\section*{Quadratic temperature law at a ferroelectric quantum critical point}

\subsection*{Statement}

A soft polar mode in three dimensions is described by an $n$-component field $\boldsymbol\varphi$ with conjugate momentum $\boldsymbol\Pi$ and energy density
\begin{equation}
\mathcal H=\tfrac12\boldsymbol\Pi^2+\tfrac12v^2\sum_i(\nabla\varphi_i)^2+\tfrac12r\boldsymbol\varphi^2+\tfrac u4(\boldsymbol\varphi^2)^2,\qquad u>0. \tag{1}
\end{equation}
Wavevectors are restricted to $|\mathbf q|<\Lambda$. The self-consistent treatment replaces the quartic term by a quadratic one, so that the mode has angular frequency $\omega_q$ with
\begin{equation}
\omega_q^2=\Delta+v^2q^2,\qquad \Delta=r+gG(\Delta,T),\qquad g=(n+2)u, \tag{2}
\end{equation}
where $G=\langle\varphi_i^2\rangle$ is the fluctuation of one component. The polarisation is $\mathbf P=z\boldsymbol\varphi$ with a constant $z$, and the inverse static susceptibility is $\chi^{-1}=\varepsilon_0\Delta/z^2$. The critical point is the value $r=r_c$ for which $\Delta=0$ at $T=0$.

Define the cutoff temperature, the dimensionless coupling and the reduced gap by
\begin{equation}
\Theta=\frac{\hbar v\Lambda}{k_B},\qquad \lambda=\frac{g\hbar}{8\pi^2v^3},\qquad y=\frac{\hbar\sqrt\Delta}{k_BT}. \tag{3}
\end{equation}

\textbf{Result.} At $r=r_c$ and fixed $\lambda>0$, as $T/\Theta\to0$,
\begin{equation}
\boxed{\;\chi^{-1}\propto\Delta(T)\simeq\frac{2\pi^2\lambda}{3}\,\frac{(k_BT/\hbar)^2}{1+\lambda\ln(\Theta/T)}\;} \tag{4}
\end{equation}
where $\simeq$ means that the ratio of the two sides tends to 1. To first order in $\lambda$ at fixed $T\ll\Theta$ the logarithm is absent and
\begin{equation}
\Delta=\frac{g\,(k_BT)^2}{12\,\hbar v^3}, \tag{5}
\end{equation}
apart from a cutoff correction of relative order $(\Theta/T)e^{-\Theta/T}$. A finer form of (4) is
\begin{equation}
(1+\lambda L)\,y^2+2\pi\lambda y=\frac{2\pi^2\lambda}{3}+\lambda\rho,\qquad L=\ln\frac{\Theta}{2\pi T}+\gamma-1, \tag{6}
\end{equation}
with Euler's constant $\gamma$ and a remainder $\rho$ that tends to zero with $T$.

\subsection*{Consequences and a worked case}

Drop $\rho$ in (6) and take $1+\lambda L>0$. The positive root is
\begin{equation}
y=\frac{2\pi^2\lambda/3}{\pi\lambda+\sqrt{\pi^2\lambda^2+\tfrac23\pi^2\lambda(1+\lambda L)}}. \tag{7}
\end{equation}
Division of (6) by $\lambda y^2$ gives
\begin{equation}
\frac{2\pi^2}{3y^2}-\frac{2\pi}{y}+\ln T=\frac1\lambda+\ln\frac{\Theta}{2\pi}+\gamma-1, \tag{8}
\end{equation}
with $T$ and $\Theta$ measured in the same unit. The right side does not depend on temperature. Coupling and cutoff enter it through the single temperature $\Theta e^{1/\lambda}$, so two models with the same value of this product have the same $y(T)$. Differentiation of (8) with respect to $\ln T$ yields the local exponent
\begin{equation}
\frac{d\ln\Delta}{d\ln T}=2+\frac{3y^2}{\pi(2\pi-3y)}. \tag{9}
\end{equation}
Equation (6) without $\rho$ implies $y<\pi/3$, so the second term is positive. The logarithm therefore raises the local exponent above 2, and the excess vanishes as $y\to0$.

For numbers, take a model with the lattice constant of cubic KTaO$_3$, $a=$ 3.9885 \AA{} (compiled value at 300 K, Wikipedia). A sphere with the volume of the Brillouin zone has $\Lambda=(6\pi^2)^{1/3}/a$. The velocity $v=$ 5000 m/s and the coupling $\lambda=$ 0.05 are assumed, and $r=r_c$ is imposed. The following results belong to this model. Its cutoff temperature is $\Theta=$ 373 K, and (7) and (9) give:

\begin{center}
\begin{tabular}{ccccc}
$T$ (K) & $y$ & $\hbar\sqrt\Delta$ (meV) & $\Delta$ divided by (5) & local exponent\\ \hline
5 & 0.422 & 0.182 & 0.541 & 2.034\\
10 & 0.427 & 0.368 & 0.554 & 2.035\\
20 & 0.432 & 0.745 & 0.568 & 2.036\\
40 & 0.438 & 1.51 & 0.583 & 2.037
\end{tabular}
\end{center}

From 5 K to 40 K the inverse susceptibility rises by a factor 68.9; a pure square law would give 64. When the tabulated roots are inserted in the full gap equation (12) below, its two sides differ by 0.0067 percent at 5 K and by 0.091 percent at 40 K.

The plot below shows $\Delta$ divided by the square law (5) as a function of temperature, with $\lambda=$ 0.05 and $\Theta=$ 373 K held fixed. Both the leading law (4) and the finer form (7) fall slowly below the square law on cooling. The finer form lies well below the leading law over the whole range, because the linear term $2\pi\lambda y$ in (6) is still important at these temperatures.

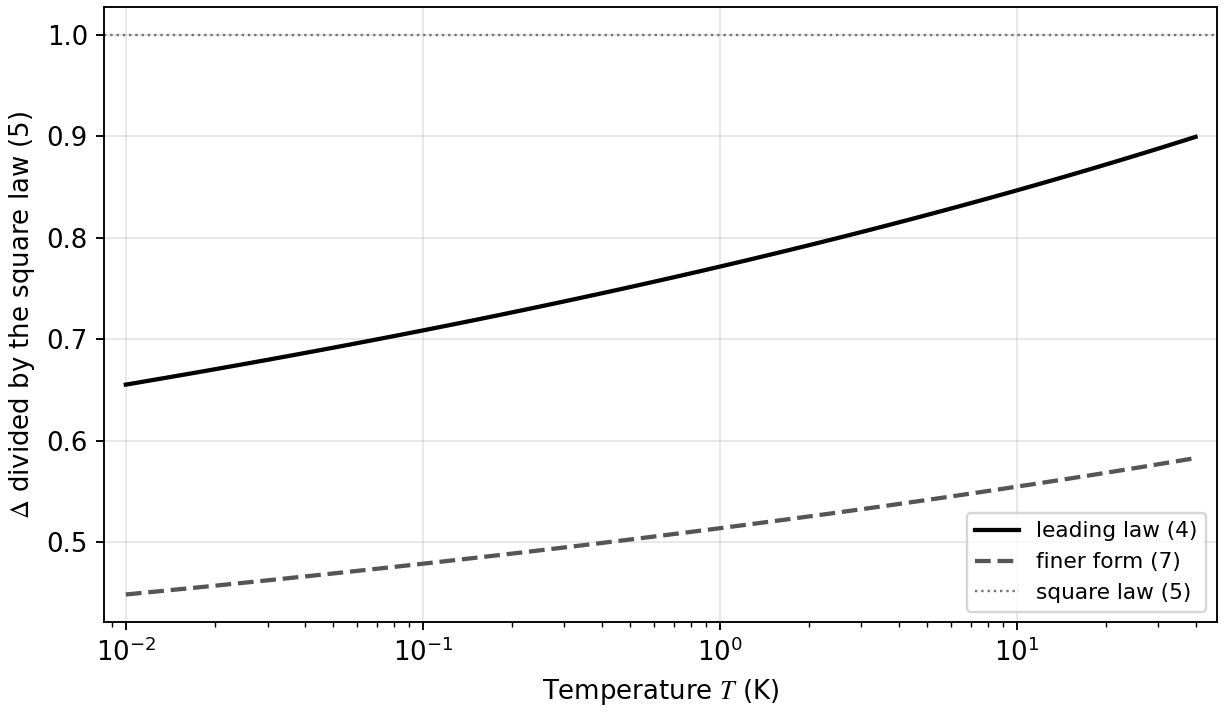

\subsection*{First derivation: thermal occupation of real modes}

\textbf{Equation of motion.} From (1), with a uniform static field $\mathbf h=z\mathbf E$ added,
\begin{equation}
\ddot\varphi_i=v^2\nabla^2\varphi_i-r\varphi_i-u\,\boldsymbol\varphi^2\varphi_i+h_i. \tag{10}
\end{equation}
Factorise the cubic term by pairing two of its three factors. Isotropy gives $\langle\varphi_i\varphi_j\rangle=G\delta_{ij}$, hence
\begin{equation*}
\boldsymbol\varphi^2\varphi_i\;\to\;\langle\boldsymbol\varphi^2\rangle\varphi_i+2\sum_j\langle\varphi_i\varphi_j\rangle\varphi_j=(n+2)G\varphi_i .
\end{equation*}
This is (2). A static uniform mean then obeys $\Delta\langle\varphi_i\rangle=h_i$ to linear order, because $G$ changes at second order in $\mathbf h$. With $\mathbf P=z\boldsymbol\varphi$ it follows that $\chi=z^2/(\varepsilon_0\Delta)$.

\textbf{Gap equation.} Each Fourier component is a harmonic oscillator of unit mass, whose thermal mean square is $(\hbar/2\omega_q)\coth(\hbar\omega_q/2k_BT)$. Therefore
\begin{equation}
G=\int_{q<\Lambda}\frac{d^3q}{(2\pi)^3}\,\frac{\hbar}{2\omega_q}\coth\frac{\hbar\omega_q}{2k_BT}. \tag{11}
\end{equation}
At $T=0$ and $\Delta=0$ this equals $\hbar\Lambda^2/(8\pi^2v)$, so $r_c=-g\hbar\Lambda^2/(8\pi^2v)$. Put $q=\Lambda p$, $t=T/\Theta$ and $\delta=\Delta/(v\Lambda)^2=y^2t^2$. At $r=r_c$ the gap equation becomes
\begin{equation}
\delta=2\lambda\int_0^1dp\left[\frac{p^2}{\sqrt{p^2+\delta}}\coth\frac{\sqrt{p^2+\delta}}{2t}-p\right]. \tag{12}
\end{equation}
For $T>0$ the right side is positive at $\delta=0$ and decreases as $\delta$ grows, while the left side increases from zero. There is one solution, and it is positive.

\textbf{Separation of zero-point and thermal parts.} Write $\coth(x/2)=1+2/(e^x-1)$. The zero-point part is elementary:
\begin{equation}
\int_0^1\!dp\left[p-\frac{p^2}{\sqrt{p^2+\delta}}\right]=\frac\delta2A(\delta),\qquad A(\delta)=\operatorname{arsinh}\frac1{\sqrt\delta}-\frac{\sqrt{1+\delta}-1}{\delta}. \tag{13}
\end{equation}
The integrand is positive, so $A>0$. For small $\delta$,
\begin{equation}
A(\delta)=\tfrac12\ln\frac1\delta+\ln2-\tfrac12+O(\delta). \tag{14}
\end{equation}
In the thermal part put $p=tx$ and $\epsilon=\sqrt{x^2+y^2}$. Then (12) reads
\begin{equation}
(1+\lambda A)\,y^2=4\lambda J,\qquad J=\int_0^{1/t}\frac{x^2\,dx}{\epsilon\,(e^\epsilon-1)}. \tag{15}
\end{equation}

\textbf{Limit of the thermal integral.} Since $\epsilon\ge x$, the integrand of $J$ is at most $x/(e^x-1)$. Expanding the latter in powers of $e^{-x}$ gives
\begin{equation}
J\le\int_0^\infty\frac{x\,dx}{e^x-1}=\sum_{k=1}^\infty\frac1{k^2}=\frac{\pi^2}{6}. \tag{16}
\end{equation}
By (15), $\delta=y^2t^2\le\tfrac23\pi^2\lambda t^2$, so $\delta\to0$ as $t\to0$. Then $A\to\infty$ by (14), and (15) with (16) forces $y\to0$. Dominated convergence with the bound $x/(e^x-1)$ now gives $J\to\pi^2/6$.

\textbf{The logarithm.} Take the logarithm of $\delta=4\lambda t^2J/(1+\lambda A)$:
\begin{equation*}
\ln\frac1\delta=2\ln\frac1t+\ln(1+\lambda A)+O(1).
\end{equation*}
Because $A$ grows as $\tfrac12\ln(1/\delta)$, the term $\ln(1+\lambda A)$ grows more slowly than $\ln(1/\delta)$. Hence $\ln(1/\delta)/\ln(1/t)\to2$ and $A/\ln(1/t)\to1$. Insertion in (15) gives
\begin{equation*}
y^2\,[1+\lambda\ln(\Theta/T)]\;\to\;\tfrac23\pi^2\lambda ,
\end{equation*}
which is (4).

\textbf{First order in the coupling.} Let $\lambda\to0$ at fixed $t$. Then $\delta$ vanishes in proportion to $\lambda$ up to the factor $1+\lambda A$, and $\lambda A\to0$ because $\lambda\ln(1/\lambda)\to0$. Equation (15) reduces to $y^2=4\lambda J$ with $J$ taken at $y=0$. The missing tail of (16) satisfies
\begin{equation*}
\int_{1/t}^\infty\frac{x\,dx}{e^x-1}\le\frac{(1+1/t)\,e^{-1/t}}{1-e^{-1/t}} .
\end{equation*}
Thus $y^2=\tfrac23\pi^2\lambda$ up to the stated cutoff correction. Restoring $g$ through (3) gives (5). $\square$

\subsection*{Second derivation: imaginary time and the Euler--Maclaurin formula}

\textbf{Variational principle.} Let $S$ be the imaginary-time action of (1) on $0<\tau<\hbar/k_BT$, with weight $e^{-S/\hbar}$. As trial action $S_0$ take the quadratic one with $r$ replaced by $\Delta$ and $u$ by zero. Jensen's inequality gives $F\le F_0+(k_BT/\hbar)\langle S-S_0\rangle_0$. The Gaussian average $\langle(\boldsymbol\varphi^2)^2\rangle_0=n(n+2)G^2$ turns the bound per volume into
\begin{equation}
\Phi(\Delta)=\frac{F_0}{V}+\frac n2(r-\Delta)G+\frac u4n(n+2)G^2. \tag{17}
\end{equation}
Since $\partial(F_0/V)/\partial\Delta=nG/2$,
\begin{equation*}
\frac{d\Phi}{d\Delta}=\frac n2\,\frac{\partial G}{\partial\Delta}\,\bigl[r-\Delta+(n+2)uG\bigr].
\end{equation*}
The derivative $\partial G/\partial\Delta$ is negative, and the bracket falls through zero as $\Delta$ grows. The bound is therefore least at $\Delta=r+gG$, which is (2). A trial mean $\bar{\boldsymbol\varphi}$ adds $\tfrac12(r+gG)\bar{\boldsymbol\varphi}^2-\mathbf h\cdot\bar{\boldsymbol\varphi}$ at second order. Its minimum is $\bar{\boldsymbol\varphi}=\mathbf h/\Delta$, which again gives $\chi=z^2/(\varepsilon_0\Delta)$.

\textbf{Momentum integral first.} The trial action is diagonal in $\mathbf q$ and in the frequencies $\nu_m=2\pi mk_BT/\hbar$ with integer $m$:
\begin{equation}
G=k_BT\sum_{m=-\infty}^{\infty}\int_{q<\Lambda}\frac{d^3q}{(2\pi)^3}\,\frac1{\nu_m^2+v^2q^2+\Delta}. \tag{18}
\end{equation}
All terms are positive, so the integral may be done before the sum. Keep $t=T/\Theta$ and $\delta=\Delta/(v\Lambda)^2$, and set $\eta=2\pi t$. With
\begin{equation}
f(s)=\int_0^1\frac{p^2\,dp}{p^2+s^2}=1-s\arctan\frac1s \tag{19}
\end{equation}
the fluctuation contributes $gG/(v\Lambda)^2=4\lambda t\sum_mf(\sqrt{m^2\eta^2+\delta})$. At $T=0$ and $\delta=0$ the sum becomes an integral, with $\int_0^\infty f\,ds=\pi/4$, and the contribution is $\lambda$. Hence $r_c=-\lambda(v\Lambda)^2$, and
\begin{equation}
\delta=2\lambda\left[2t\sum_{m=-\infty}^{\infty}f\!\left(\sqrt{m^2\eta^2+\delta}\right)-\frac12\right]. \tag{20}
\end{equation}

\textbf{The square law as an endpoint term.} At $\delta=0$ the bracket in (20) is $2/\pi$ times the difference between the trapezoidal sum of $f$ with step $\eta$ and its integral from 0 to $\infty$. For $s>0$,
\begin{equation*}
f(s)=1-\tfrac\pi2s+s\arctan s ,
\end{equation*}
and $s\arctan s$ is even and smooth. Thus $f'(0^+)=-\pi/2$, and all higher odd derivatives vanish at $0^+$. The Euler--Maclaurin formula leaves
\begin{equation}
\frac2\pi\left[-\frac{\eta^2}{12}f'(0^+)\right]=\frac{\eta^2}{12}=\frac{\pi^2t^2}{3}, \tag{21}
\end{equation}
with a remainder smaller than any power of $t$. The $T^2$ law comes from the cusp of $f(|s|)$ at zero frequency. To first order in $\lambda$ the right side of (20) is taken at $\delta=0$, which gives $\delta=\tfrac23\pi^2\lambda t^2$, that is, (5).

\textbf{Effect of the gap at zero frequency.} The term $m=0$ changes by
\begin{equation}
2t[f(\sqrt\delta)-1]=-2t\sqrt\delta\arctan\frac1{\sqrt\delta}=-\pi t\sqrt\delta+O(t\delta). \tag{22}
\end{equation}

\textbf{Effect of the gap at the other frequencies.} Regard $f$ as a function of $s^2$. Its second derivative in $s^2$ lies between 0 and $2\int_0^\infty p^2(p^2+s^2)^{-3}dp=\pi/(8s^3)$. Expansion to first order in $\delta$ thus leaves an error between 0 and
\begin{equation*}
4t\cdot\frac{\delta^2}2\sum_{m\ge1}\frac{\pi}{8m^3\eta^3}=\frac{\zeta(3)}{32\pi^2}\,y^4t^2 .
\end{equation*}
The first-order term is
\begin{equation}
-\frac\delta\pi\sum_{m=1}^\infty\frac{k(m\eta)}m,\qquad k(s)=-f'(s)=\arctan\frac1s-\frac s{1+s^2}. \tag{23}
\end{equation}
Here $k'(s)=-2/(1+s^2)^2$. Write $k(m\eta)=-\int_{m\eta}^\infty k'\,ds$ and exchange sum and integral. The integrand then contains the harmonic number $H_N$ with $N=\lfloor s/\eta\rfloor$, which equals $\ln(s/\eta)+\gamma+O(\eta/s)$ for $s\ge\eta$. With $\int_0^\infty(1+s^2)^{-2}ds=\pi/4$ and $\int_0^\infty\ln s\,(1+s^2)^{-2}ds=-\pi/4$,
\begin{equation}
\sum_{m=1}^\infty\frac{k(m\eta)}m=\frac\pi2\left[\ln\frac1\eta+\gamma-1\right]+O\!\left(\eta\ln\frac1\eta\right). \tag{24}
\end{equation}
The square bracket is $L$ of (6), because $1/\eta=\Theta/(2\pi T)$.

\textbf{Assembly.} Insert (21) to (24) in (20), divide by $t^2$ and use $\delta=y^2t^2$:
\begin{equation*}
y^2=2\lambda\left[\frac{\pi^2}3-\pi y-\frac{y^2}2L\right]+\lambda\rho .
\end{equation*}
This is (6). The remainder $\rho$ consists of a part between 0 and $\zeta(3)y^4/(16\pi^2)$, a part of order $y^2t\ln(1/t)$ and the remainder of (21) multiplied by $2/t^2$.

The right side of (20) decreases with $\delta$, so $\delta$ is at most its value at $\delta=0$, and $y$ stays bounded as $t\to0$. Then $\rho$ is bounded too. Since $L\to\infty$, (6) gives $y\to0$, and with it $\rho\to0$. What remains is $(1+\lambda L)y^2\to\tfrac23\pi^2\lambda$. The difference between $L$ and $\ln(\Theta/T)$ is a constant, so (4) follows. $\square$

\subsection*{What each route assumes}

\textbf{Both routes} use the energy density (1) with one velocity for all components, an isotropic quartic term, a spherical cutoff and $r=r_c$. Strain and the dipolar splitting of longitudinal modes do not appear in (1). Both end in the closure (2), in which fluctuations shift the gap and leave $u$ unchanged. The logarithm in (4) is a property of that closure.

\textbf{The first route} assumes that the cubic force in the operator equation of motion may be factorised into pair averages. It further assumes undamped modes with Bose occupation. Its limit needs the bound (16), dominated convergence and the small-gap form (14).

\textbf{The second route} assumes a Gaussian trial weight in imaginary time and selects the gap by the least upper bound on the free energy. It needs no factorised equation of motion and no occupation numbers. Its limit rests on the behaviour of $f$ at zero frequency and on the harmonic-number expansion. In return it supplies the linear term and the constant in (6).